\section*{Threshold-switch parameters from oscillator timing}

A source $V_s$ feeds, through a load $R_L$, a capacitance $C$ in parallel with an As--Te--Ge--Si threshold switch. In our model the switch carries no current until its voltage $V$ rises to the threshold $V_{th}$. It then acts as an ohmic resistance $R_{on}$ until $V$ falls to the holding voltage $V_h>0$. Switching is instantaneous, parameters are constant, and there is no inductance. We infer $V_{th}$, $C$ and $R_{on}$ from timing data.

\subsection*{The period}
Kirchhoff's current law gives
\begin{equation}
C\dot V=\frac{V_s-V}{R_L}\quad\text{(off)},\qquad
C\dot V=\frac{V_s-V}{R_L}-\frac{V}{R_{on}}=\frac{V_{on}-V}{R_p}\quad\text{(on)},
\end{equation}
with $R_p=R_LR_{on}/(R_L+R_{on})$ and $V_{on}=V_sR_{on}/(R_L+R_{on})$. Oscillation requires $V_s>V_{th}$ and $V_{on}<V_h$. Integrating between $V_h$ and $V_{th}$ gives the period as off time plus on time:
\begin{equation}\label{eq:period}
T=R_LC\,L+R_pC\,M,\qquad
L=\ln\frac{V_s-V_h}{V_s-V_{th}},\qquad
M=\ln\frac{V_{th}-V_{on}}{V_h-V_{on}}.
\end{equation}

\subsection*{Data}
These rounded readings are made for the exercise, so the results describe the model, not the material. The load is 47~k$\Omega$, and the waveform minimum is $V_h=1.50$~V.
\begin{itemize}
\item At $V_s=V_1=14.14$~V: off time $a_1=46.6~\mu$s, on time $b=0.637~\mu$s.
\item At $V_s=V_2=17.00$~V: off time $a_2=17.0~\mu$s.
\item At $V_s=15.00$~V: period 27.6~$\mu$s, reserved as a check.
\end{itemize}
Standard errors are independent: 1\% for each time and 0.05~V for $V_h$. Source voltages and load are taken as error-free.

\subsection*{Inversion}
Let $L_i$ denote $L$ at $V_i$, and evaluate $M$ and $V_{on}$ at $V_1$. The capacitance cancels in
\begin{equation}
\frac{a_1}{a_2}=\frac{L_1}{L_2},\qquad L_i=\int_{V_h}^{V_{th}}\frac{dV}{V_i-V}.
\end{equation}
This ratio is a weighted mean of the increasing function $(V_2-V)/(V_1-V)$, so it rises with $V_{th}$ and the root is unique: $V_{th}=14.000$~V. The bias $V_1$ therefore lies 1.0\% above threshold, and $C=a_1/(R_LL_1)=220$~pF.

Both $R_p$ and $M$ increase with $R_{on}$, so $b=R_pCM$ also has a unique root, $R_{on}=1.20$~k$\Omega$. All three biases satisfy the oscillation conditions. For the reserved reading, Eq.~\eqref{eq:period} predicts 27.58~$\mu$s, within the reading's error.

The period and the off time climb steeply as $V_s$ falls toward $V_{th}=14.000$~V, where $L$ diverges, so the reading at $V_1$ is very sensitive to the threshold. Both curves are drawn for the inferred $V_{th}$, $C=220$~pF and $R_{on}=1.20$~k$\Omega$, with $R_L$ and $V_h$ as given, and they differ only by the short on time, about 0.6~$\mu$s. The off-time curve passes through $a_1$ and $a_2$ by construction, whereas the reserved reading at 15.00~V tests the period curve independently.

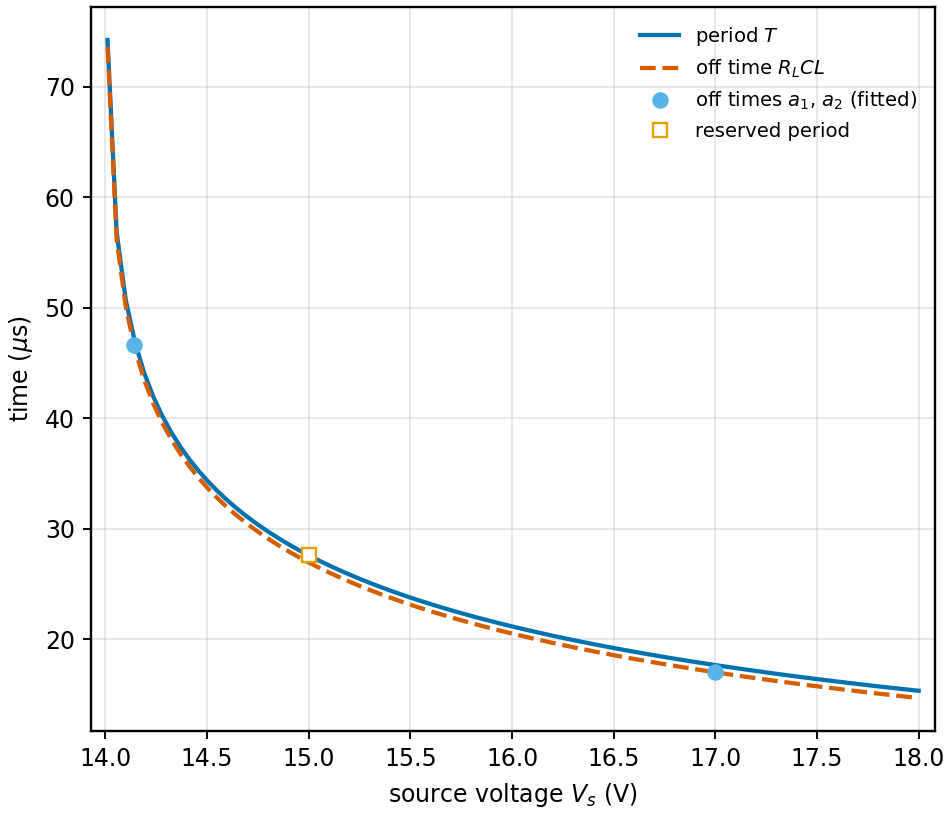

\subsection*{Error propagation}
To first order, logarithmic differentiation of $a_i=R_LCL_i$ and $b=R_pCM$ gives
\begin{align}
\delta\ln a_i&=\delta\ln C+p_i\,\delta V_{th}-q_i\,\delta V_h,\\
\delta\ln b&=\delta\ln C+u\,\delta V_{th}-w\,\delta V_h+K\,\delta\ln R_{on},
\end{align}
where
\begin{gather}
p_i=\frac{1}{L_i(V_i-V_{th})},\qquad q_i=\frac{1}{L_i(V_i-V_h)},\\
u=\frac{1}{M(V_{th}-V_{on})},\qquad w=\frac{1}{M(V_h-V_{on})},\qquad
K=\frac{R_L\,[1+V_{on}(w-u)]}{R_L+R_{on}}.
\end{gather}
Here $K$ follows from $\delta\ln R_p=\delta\ln V_{on}=R_L\,\delta\ln R_{on}/(R_L+R_{on})$. Subtracting the two off-time equations and substituting back yields
\begin{align}
\delta V_{th}&=\frac{\delta\ln a_1-\delta\ln a_2+(q_1-q_2)\,\delta V_h}{p_1-p_2},\\
\delta\ln C&=\delta\ln a_2-p_2\,\delta V_{th}+q_2\,\delta V_h,\\
\delta\ln R_{on}&=\frac{\delta\ln b-\delta\ln C-u\,\delta V_{th}+w\,\delta V_h}{K}.
\end{align}
Each column below raises one reading by its standard error; the totals add the independent shifts in quadrature.

\begin{center}
\begin{tabular}{lrrrrr}
Shift & $a_1$ & $a_2$ & $b$ & $V_h$ & Total\\ \hline
$V_{th}$ (mV) & $7.2$ & $-7.2$ & $0$ & $-0.8$ & $10.3$\\
$C$ (\%) & $-0.15$ & $1.15$ & $0$ & $0.21$ & $1.18$\\
$R_{on}$ (\%) & $0.12$ & $-1.04$ & $0.92$ & $1.43$ & $1.99$
\end{tabular}
\end{center}

The holding voltage contributes most to the error of $R_{on}$. The small gap $V_1-V_{th}$ makes $p_1$ large, so at $V_1$
\begin{equation}
\frac{\partial\ln T}{\partial\ln V_{th}}=V_{th}\,\frac{a_1p_1+b\,u}{a_1+b}=21.9.
\end{equation}
The same large $p_1$ lets timings with 1\% errors fix the threshold to 0.073\%.